# Optimised partitioning: level shifts inferred from second- and third-order energies

> **Statement.** Give each excited state that couples to the reference its own level shift, and make the sum $E_2+E_3$ of the second- and third-order Rayleigh–Schrödinger energies stationary in all the shifts. Then $E_3=0$, and the energy through third order is
> $$E=H_{00}-H_{0Q}\,(QHQ-H_{00})^{-1}H_{Q0},$$
> whatever the unshifted levels were. In the space of double excitations this is the linearised coupled-cluster energy (CEPA-0).

Comments 1–4 supply the premises and the proof. Comments 5–12 solve the following exercise.

## The exercise

A hydrogen process gas is modelled as $N$ = 10 identical, non-interacting H₂ molecules. Each molecule is assumed to have three orthonormal states: a closed-shell reference determinant $|0\rangle$ and two determinants $|1\rangle$, $|2\rangle$ in which the electron pair is promoted to one or the other of two empty orbitals. With the reference energy as zero, the real Hamiltonian of one molecule is

$$h=\begin{pmatrix}0&v_1&v_2\\ v_1&A_{11}&A_{12}\\ v_2&A_{12}&A_{22}\end{pmatrix}.$$

Its five elements are unknown. Three perturbation calculations on the whole gas differ in their zeroth-order excitation energies $\Delta_1,\Delta_2$, which are the same on every molecule. The results below were made for the exercise and are rounded in steps of $q$ = 0.01 eV. Everything inferred from them belongs to the model, not to the real molecule.

| Run | $\Delta_1$ (eV) | $\Delta_2$ (eV) | $E_2$ (eV) | $E_3$ (eV) |
|---|---|---|---|---|
| a | 20 | 40 | −14.17 | 8.23 |
| b | 40 | 40 | −11.17 | 3.39 |
| c | 20 | 80 | −10.08 | 2.76 |

A further value, made and rounded in the same way, is held back as a check: configuration interaction among the reference and all double excitations of the gas gives −7.72 eV.

> **Problem.** Find the five matrix elements, the optimal denominators and the optimised energy. State their errors. Check extensivity, and compare with the lowest eigenvalue.

## In the margin of the statement

**1. At "its own level shift".** Let $H$ be real and symmetric in a finite orthonormal basis $|0\rangle,|k\rangle$, and let $H_0$ be diagonal in that basis, with levels $E_k^{(0)}$. A shift $\eta_k$ is added to each excited level and taken out of the perturbation, so that $H$ is unchanged:

$$H_0(\eta)=H_0+\sum_{k\ne0}\eta_k|k\rangle\langle k|,\qquad W=H-H_0(\eta).$$

The denominators $\Delta_k=E_k^{(0)}+\eta_k-E_0^{(0)}$ are taken to be finite and nonzero. Zeroth and first order add up to $H_{00}$ for any shifts. Define $v_k=H_{k0}$ and $A_{kl}=H_{kl}-H_{00}\delta_{kl}$. Then $W_{k0}=v_k$, and the combination that enters third order is $W_{kl}-W_{00}\delta_{kl}=A_{kl}-\Delta_k\delta_{kl}$. The Rayleigh–Schrödinger formulas become

$$E_2=-\sum_k\frac{v_k^2}{\Delta_k},\qquad E_3=\sum_{k,l}\frac{v_kA_{kl}v_l}{\Delta_k\Delta_l}-\sum_k\frac{v_k^2}{\Delta_k}.\tag{1}$$

A state with $v_k=0$ drops out of every sum, and its shift has no effect. We therefore define $Q$ as the projector on the excited basis states with $v_k\ne0$. In this space $A=QHQ-H_{00}$ is a matrix and $v=H_{Q0}$ is a column vector.

**2. At "stationary".** The first-order wavefunction coefficients $t_k=-v_k/\Delta_k$ turn (1) into a quadratic form:

$$E_2=v^Tt,\qquad E_3=t^TAt+v^Tt,\qquad S\equiv E_2+E_3=2v^Tt+t^TAt.\tag{2}$$

Each $t_k$ depends on one shift, with $\partial t_k/\partial\eta_k=v_k/\Delta_k^2$, so

$$\frac{\partial S}{\partial\eta_k}=\frac{2v_k}{\Delta_k^2}\,(At+v)_k .$$

The prefactor is nonzero throughout $Q$. Stationarity is thus the linear system $At=-v$. Suppose that $A$ is invertible and that no component of $A^{-1}v$ vanishes; the second premise keeps the denominators finite. Marking optimal values with a star,

$$t^*=-A^{-1}v,\qquad \Delta_k^*=\frac{v_k}{(A^{-1}v)_k}.\tag{3}$$

Since $E_3=t^T(At+v)$, the third order vanishes at this point, and

$$E=H_{00}+S^*=H_{00}-v^TA^{-1}v.\tag{4}$$

This is the stated formula. Completing the square in (2) gives

$$S-S^*=(t-t^*)^TA\,(t-t^*),\tag{5}$$

so the stationary point is the minimum of $S$ when $A$ is positive definite.

**3. At "whatever the unshifted levels were".** Equations (3) and (4) contain no $E_k^{(0)}$. A change of the starting levels is absorbed by the shifts $\eta_k^*=\Delta_k^*-E_k^{(0)}+E_0^{(0)}$, under the premise that the reference and the basis stay fixed. Row $k$ of $At^*=-v$, divided by $t_k^*$, expresses the optimal denominator through $H$:

$$\Delta_k^*=A_{kk}+\sum_{l\ne k}A_{kl}\,\frac{t_l^*}{t_k^*}.\tag{6}$$

The condition $E_3=0$ by itself does not remove the dependence on the start. Divide all denominators of some partition by a common factor $s$. By (2) the sum becomes $2sE_2+s^2(E_3-E_2)$, which is stationary at $s=E_2/(E_2-E_3)$. The new third-order energy, $sE_2+s^2(E_3-E_2)$, vanishes there, and the sum is

$$S_{\rm scaled}=\frac{E_2^2}{E_2-E_3}.\tag{7}$$

For positive definite $A$, equation (5) puts this above $S^*$ unless the starting $t$ is parallel to $t^*$.

**4. At "linearised coupled-cluster".** Take a Hartree–Fock reference and a Hamiltonian with one- and two-electron terms. By Brillouin's theorem and the Slater–Condon rules, every determinant with $v_k\ne0$ is then a double excitation. Let $T=\sum_kt_k\tau_k$, where the double-excitation operator $\tau_k$ turns $|0\rangle$ into $|k\rangle$. Keeping the terms of $e^{-T}He^{T}$ up to first order in $T$ defines the linearised equations

$$\langle k|H+[H,T]|0\rangle=0,\qquad E=\langle0|H+[H,T]|0\rangle .$$

Acting to the left, $T$ lowers the excitation level by two, so $\langle k|T=t_k\langle0|$ and $\langle0|T=0$. The equations reduce to

$$v_k+\sum_lH_{kl}t_l-H_{00}t_k=0,\qquad E=H_{00}+v^Tt,$$

which are $At=-v$ and (4). A double with $v_k=0$ has $t_k=0$ for every shift, whereas the cluster equations can give it an amplitude through $A_{kl}$. The equality of the two methods therefore rests on the premise that both use the same set of doubles, the set in $Q$.

## In the margin of the exercise

**5. At "non-interacting".** The Hamiltonian of the gas is a sum of $N$ copies of $h$, and its reference is the product of the molecular references, with $H_{00}=0$. Each term acts on one molecule. The reference therefore couples to the $2N$ states in which one molecule is excited, and these span $Q$. Two such states with the excitation on different molecules have no matrix element between them.

The matrix of comment 1 thus consists of $N$ identical $2\times2$ blocks, and the coupling vector of $N$ identical pieces. From here on $A$ and $v$ denote the block and the piece of one molecule. Each sum in (1) is $N$ times its one-molecule value. The system $At=-v$ separates by blocks, so the optimal denominators are the same on every molecule and independent of $N$. The optimised energy is extensive:

$$E=N\varepsilon,\qquad \varepsilon=-v^TA^{-1}v.\tag{8}$$

**6. At "three perturbation calculations".** The inversion becomes linear in suitable variables. Choose the scale $D$ = 40 eV and define

$$x_k=\frac{D}{\Delta_k},\qquad p_k=\frac{v_k^2}{D},\qquad M_{kl}=\frac{v_kA_{kl}v_l}{D^2}.$$

The $x_k$ are pure numbers, while $p_k$ and $M_{kl}$ are energies. By (1), each run $r$ supplies one linear equation for $p$ and one for $M$:

$$y_r\equiv-\frac{E_{2,r}}{N}=p^Tx_r,\qquad z_r\equiv\frac{E_{3,r}-E_{2,r}}{N}=x_r^TMx_r.\tag{9}$$

The three equations for $M_{11},M_{12},M_{22}$ have the coefficient rows $(x_1^2,\,2x_1x_2,\,x_2^2)$. Their determinant is of Vandermonde type and equals

$$2\prod_{r<r'}\left(x_{r,1}\,x_{r',2}-x_{r,2}\,x_{r',1}\right).$$

Hence $M$ is determined when no two of the vectors $x_r$ are parallel, and a run that rescales all denominators of another by a common factor adds no independent equation. The table has $x_a=(2,1)$, $x_b=(1,1)$ and $x_c=(2,\tfrac12)$, with determinant 3.

Two things remain undetermined. Reversing the sign of the state $|k\rangle$ reverses $v_k$ and $A_{12}$ but leaves $p$ and $M$ unchanged, so we adopt the convention $v_1,v_2>0$. The energies (1) also contain $N$ and $v$ through the products $Nv_kv_l$, so $N$ has to be given before $v$ can be inferred.

**7. At "find the five matrix elements".** There are three second-order energies for two unknowns $p_k$. Because $3x_a-2x_b-2x_c=0$, unrounded data of the model obey

$$3E_{2,a}-2E_{2,b}-2E_{2,c}=0.$$

The table gives -0.01 eV for this combination. Rounding can contribute up to $(3+2+2)\,q/2$ = 0.035 eV, so the data pass the test.

We take $p$ from runs b and c, where $y_b=p_1+p_2$ and $y_c=2p_1+\tfrac12p_2$:

$$p_1=\tfrac13(2y_c-y_b),\qquad p_2=\tfrac13(4y_b-2y_c).\tag{10}$$

The equations for $M$ read $z_a=4M_{11}+4M_{12}+M_{22}$, $z_b=M_{11}+2M_{12}+M_{22}$ and $z_c=4M_{11}+2M_{12}+\tfrac14M_{22}$. Elimination gives

$$\begin{aligned}M_{11}&=-\tfrac12z_a+\tfrac13z_b+\tfrac23z_c,\\ M_{12}&=\tfrac54z_a-z_b-z_c,\\ M_{22}&=-2z_a+\tfrac83z_b+\tfrac43z_c.\end{aligned}\tag{11}$$

The data yield $p_1$ = 0.2997 eV, $p_2$ = 0.8173 eV, $M_{11}$ = 0.2213 eV, $M_{12}$ = 0.0600 eV and $M_{22}$ = 1.1147 eV. Undoing the definitions,

$$v_k=\sqrt{Dp_k},\qquad A_{kl}=\frac{D\,M_{kl}}{\sqrt{p_kp_l}}.\tag{12}$$

The results follow, with the standard errors derived in comment 9.

| Element | Value (eV) | Standard error (eV) |
|---|---|---|
| $v_1$ | 3.462 | 0.001 |
| $v_2$ | 5.718 | 0.002 |
| $A_{11}$ | 29.54 | 0.05 |
| $A_{22}$ | 54.55 | 0.07 |
| $A_{12}$ | 4.85 | 0.06 |

Both $A_{11}$ and $\det A$ are positive, so the inferred $A$ is positive definite.

**8. At "the optimal denominators and the optimised energy".** In the new variables $S/N=-2p^Tx+x^TMx$, and its minimum is

$$x^*=M^{-1}p,\qquad \varepsilon=-p^Tx^*.\tag{13}$$

The components are $x_1^*$ = 1.172 and $x_2^*$ = 0.670. Neither vanishes, as comment 2 requires. The optimal denominators $D/x_k^*$ are $\Delta_1^*$ = 34.12 eV and $\Delta_2^*$ = 59.69 eV, which means shifts of 14.12 eV and 19.69 eV from run a. Each exceeds the corresponding $A_{kk}$, as (6) demands when $A_{12}>0$ and the two amplitudes have the same sign.

The optimised energy is $\varepsilon$ = -0.8990 eV per molecule, or -8.990 eV for the gas. The three runs compare with it as follows.

| Run | $(E_2+E_3)/N$ (eV) | $S_{\rm scaled}/N$ from (7) (eV) |
|---|---|---|
| a | -0.594 | -0.896 |
| b | -0.778 | -0.857 |
| c | -0.732 | -0.791 |

All six entries lie above $\varepsilon$, in agreement with (5). The last column holds three different energies, each with vanishing third order. Independent shifts take all three runs to the single value $\varepsilon$.

**9. At "state their errors".** Assume that the six rounding errors are independent and uniformly distributed between $-q/2$ and $q/2$, and that $N$ and the denominators of the runs carry no error. Each datum then has the standard error $\sigma=q/\sqrt{12}$ = 2.9 meV. If an inferred quantity $f$ changes to first order by $\delta f=\sum_ig_i\,\delta d_i$ when the six data $d_i$ change, independence gives

$$\sigma_f=\sigma\Big(\sum_ig_i^2\Big)^{1/2}.\tag{14}$$

The coefficients $g_i$ follow by the chain rule. From (9), $\delta y_r=-\delta E_{2,r}/N$ and $\delta z_r=(\delta E_{3,r}-\delta E_{2,r})/N$. Equations (10) and (11) are linear and hold unchanged for the variations. Logarithmic differentiation of (12) gives

$$\frac{\delta v_k}{v_k}=\frac{\delta p_k}{2p_k},\qquad \frac{\delta A_{kl}}{A_{kl}}=\frac{\delta M_{kl}}{M_{kl}}-\frac{\delta p_k}{2p_k}-\frac{\delta p_l}{2p_l}.$$

A second-order datum can enter both $\delta p$ and $\delta M$, so its contributions are added before they are squared in (14). This produces the errors listed in comment 7.

The element $A_{12}$ has the largest relative error of the five, 1.3 %. By (11), $M_{12}$ is the difference between $\tfrac54z_a$ = 2.800 eV and $z_b+z_c$ = 2.740 eV, while the errors of these terms add in quadrature:

$$\sigma_{M_{12}}=\frac{\sigma}{N}\sqrt{2\left(\tfrac{25}{16}+1+1\right)}.$$

This is 0.77 meV. For the denominators, varying $Mx^*=p$ gives

$$\delta x^*=M^{-1}\rho,\qquad \rho\equiv\delta p-\delta M\,x^*,\qquad \frac{\delta\Delta_k^*}{\Delta_k^*}=-\frac{\delta x_k^*}{x_k^*}.$$

The standard errors of $\Delta_1^*$ and $\Delta_2^*$ are 0.03 eV and 0.03 eV.

**10. At "errors", for the energy.** Stationarity removes $\delta x^*$ from the first-order error of $\varepsilon$. To see this, evaluate the changed quadratic form at the old $x^*$ and complete the square to reach its new stationary point. For invertible $M+\delta M$,

$$\delta\varepsilon=-2\,x^{*T}\delta p+x^{*T}\delta M\,x^*-\rho^T(M+\delta M)^{-1}\rho.\tag{15}$$

The last term is of second order in the data errors. Inserting (10) and (11) into the first two gives

$$\delta\varepsilon=\frac1N\sum_r\left[(2\alpha_r-\beta_r)\,\delta E_{2,r}+\beta_r\,\delta E_{3,r}\right],\tag{16}$$

where

$$\alpha_a=0,\qquad \alpha_b=\tfrac13(4x_2^*-x_1^*),\qquad \alpha_c=\tfrac23(x_1^*-x_2^*),$$

$$\begin{aligned}\beta_a&=-\tfrac12(x_1^*-x_2^*)(x_1^*-4x_2^*),\\ \beta_b&=\tfrac13(x_1^*-2x_2^*)(x_1^*-4x_2^*),\\ \beta_c&=\tfrac23(x_1^*-x_2^*)(x_1^*-2x_2^*).\end{aligned}$$

| Run | Weight $2\alpha_r-\beta_r$ of $\delta E_{2,r}$ | Weight $\beta_r$ of $\delta E_{3,r}$ |
|---|---|---|
| a | -0.379 | 0.379 |
| b | 0.921 | 0.084 |
| c | 0.726 | -0.056 |

Equation (14) now gives $\sigma_\varepsilon$ = 0.37 meV. The relative error, 0.042 %, is less than a tenth of that of $A_{12}$. With every datum off by $q/2$ in the unfavourable direction, (16) gives 1.3 meV. To leading order the last term of (15) has the magnitude $\delta x^{*T}M\,\delta x^*$, whose mean is 3.1 × 10⁻⁷ eV, below a hundredth of $\sigma_\varepsilon$.

The same stationarity argument applied to (2) gives $\delta\varepsilon=2t^{*T}\delta v+t^{*T}\delta A\,t^*$. Treating the five errors of comment 7 as independent in this expression would give 1.5 meV, more than twice $\sigma_\varepsilon$. The five elements come from the same six data, and (16) retains the resulting correlations.

**11. At "check extensivity".** In configuration interaction with doubles, give the reference the coefficient 1 and call the energy $E_N$. The rows in $Q$ give the coefficients $-(A-E_N)^{-1}v$ on each molecule. The reference row then becomes the Brillouin–Wigner equation

$$E_N=-N\,v^T(A-E_N)^{-1}v.\tag{17}$$

The optimised energy (8) is this right-hand side with the resolvent taken at the reference energy, zero. In (17), by contrast, the energy of the whole gas enters the denominator of each molecule.

Let $\lambda_j>0$ be the eigenvalues of $A$ and $w_j$ the components of $v$ along its eigenvectors. For negative $E_N$, equation (17) reads

$$|E_N|=N\sum_j\frac{w_j^2}{\lambda_j+|E_N|}.$$

The left side rises from zero with $|E_N|$ and the right side falls, so there is one negative root. Dropping the $\lambda_j$ gives $|E_N|<\sqrt{N\,v^Tv}$, and hence $E_N/N\to0$ as $N\to\infty$.

For $N$ = 10 the inferred elements give $E_N$ = -7.718 eV. The withheld value, −7.72 eV, took no part in the inversion and is reproduced within half a rounding step.

For one molecule the reference and the doubles span all three states, so the root of (17) at $N=1$ is the lowest eigenvalue $e_0$ of $h$. The gas Hamiltonian is a sum of commuting copies of $h$ and has the lowest eigenvalue $Ne_0$. The energies per molecule are:

| $N$ | Optimised partitioning (eV) | Doubles CI (eV) | Lowest eigenvalue (eV) |
|---|---|---|---|
| 1 | -0.899 | -0.882 | -0.882 |
| 10 | -0.899 | -0.772 | -0.882 |
| 100 | -0.899 | -0.460 | -0.882 |

The definition of $Q$ in comment 1 is needed for the constancy of the optimised column. Two molecules have eight excited product states, four of which have both molecules excited and do not couple to the reference. If all eight are put into $Q$, block inversion of the $9\times9$ Hamiltonian shows that the stated formula equals $1/(H^{-1})_{00}$. Its value is -1.834 eV, whereas the level shifts give $2\varepsilon$ = -1.798 eV.

**12. At "compare with the lowest eigenvalue".** Subtracting (8) from (17) at $N=1$, in the eigenbasis of $A$, gives

$$e_0-\varepsilon=\sum_jw_j^2\left(\frac1{\lambda_j}-\frac1{\lambda_j+|e_0|}\right)=|e_0|\sum_j\frac{w_j^2}{\lambda_j(\lambda_j+|e_0|)}.$$

The right side is positive, so $|e_0|<|\varepsilon|$. The last sum is smaller than $\sum_jw_j^2/\lambda_j^2=t^{*T}t^*$. For positive definite $A$, therefore,

$$0<e_0-\varepsilon<|\varepsilon|\;t^{*T}t^*.$$

The minimum of $E_2+E_3$ over the shifts thus lies below the lowest eigenvalue of this model and is no variational upper bound. The inferred elements give $t^{*T}t^*$ = 0.0195, a bound of 17.5 meV, and an actual difference of 16.8 meV per molecule. This difference exceeds ten times $\sigma_\varepsilon$. Since $N\varepsilon$ and $Ne_0$ are both proportional to $N$, the optimised partitioning overestimates the magnitude of the model's correlation energy by the same fraction, 1.9 %, for every number of molecules.

The energy per molecule is plotted against $N$ for the three methods of comment 11, with the five inferred matrix elements held fixed. The optimised value $\varepsilon$ and the lowest eigenvalue $e_0$ are horizontal lines, with $\varepsilon$ lower by 16.8 meV. The doubles CI value $E_N/N$ from (17) coincides with $e_0$ at $N=1$ but rises towards zero as the gas grows, reaching -0.772 eV at $N$ = 10.

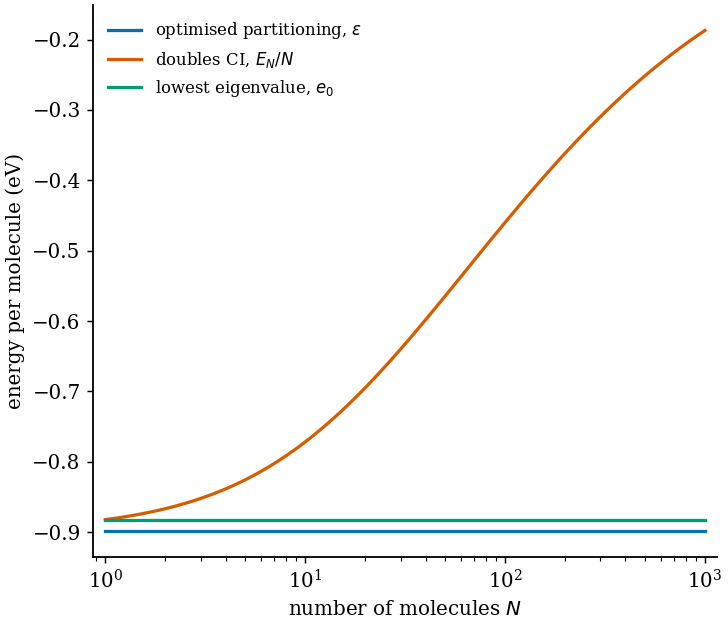

